# Read the rise before the plateau

These are calculated output curves for a MOSFET with a 0.1 µm channel. Two explanations compete for its limited current: carriers approach a top speed, or a source resistance $R_s$ uses up part of the gate voltage.

Start at the right edge. Each gate voltage $V_{gs}$ has one plateau, shared by both models, so plateau currents can't choose between them. Now follow the top pair leftwards to its two black dots. Divide their horizontal separation by the plateau current: you recover, within reading error, the $R_s$ in the legend. The extra drain voltage is the drop across that resistance.

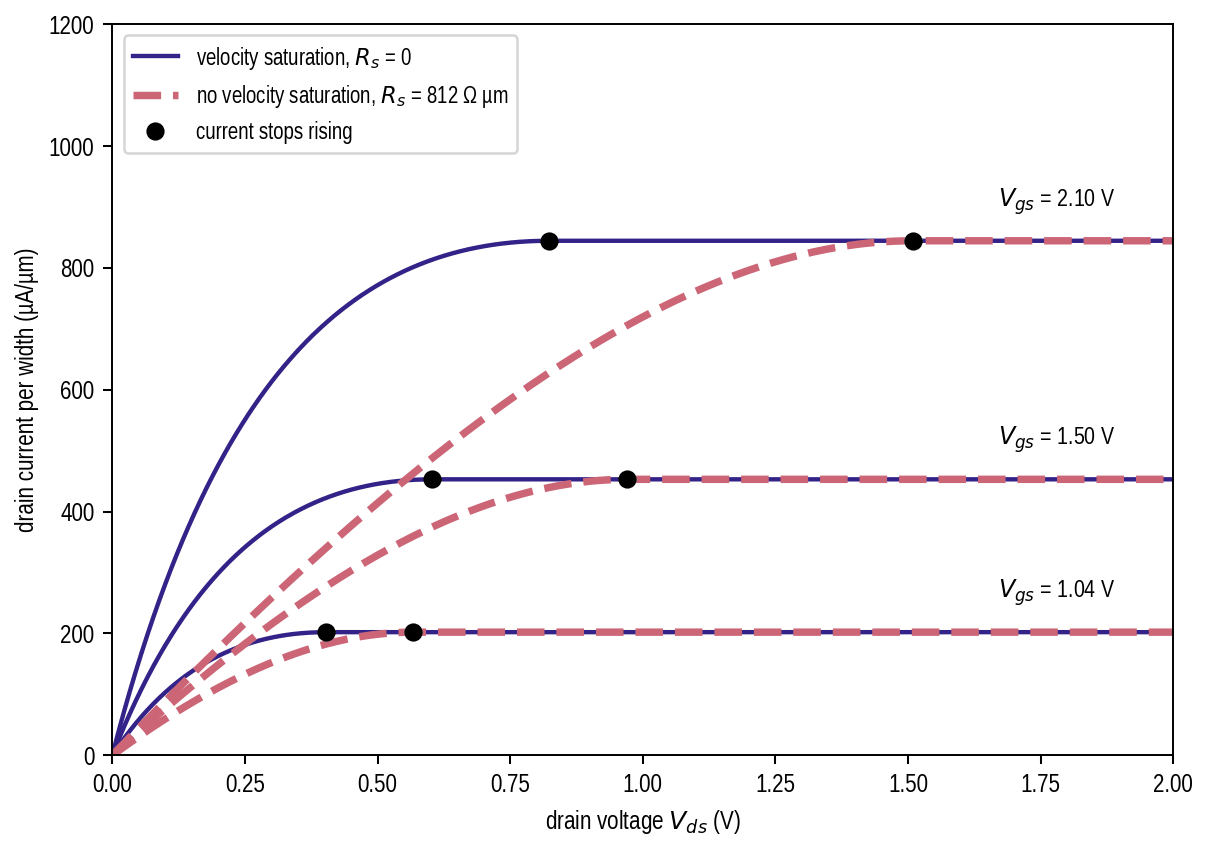

## Plan the deciding measurement

Near the origin, the solid curves fan out while the dashed ones bunch together: a fixed resistance limits their slopes. Measure there, at $V_{ds}=10$ mV, where velocity saturation hardly matters.

Use transistors of several channel lengths $L$, all at the same gate voltage above threshold. Plot $R=V_{ds}/I$, with $I$ the current per width, and extend the line to $L=0$. Pure velocity saturation predicts an intercept near zero; pure source resistance predicts 812 Ω µm. An intermediate value would suggest that both act, provided that mobility, threshold and contacts don't change with length and drain resistance is negligible.

Time and hardware: the run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
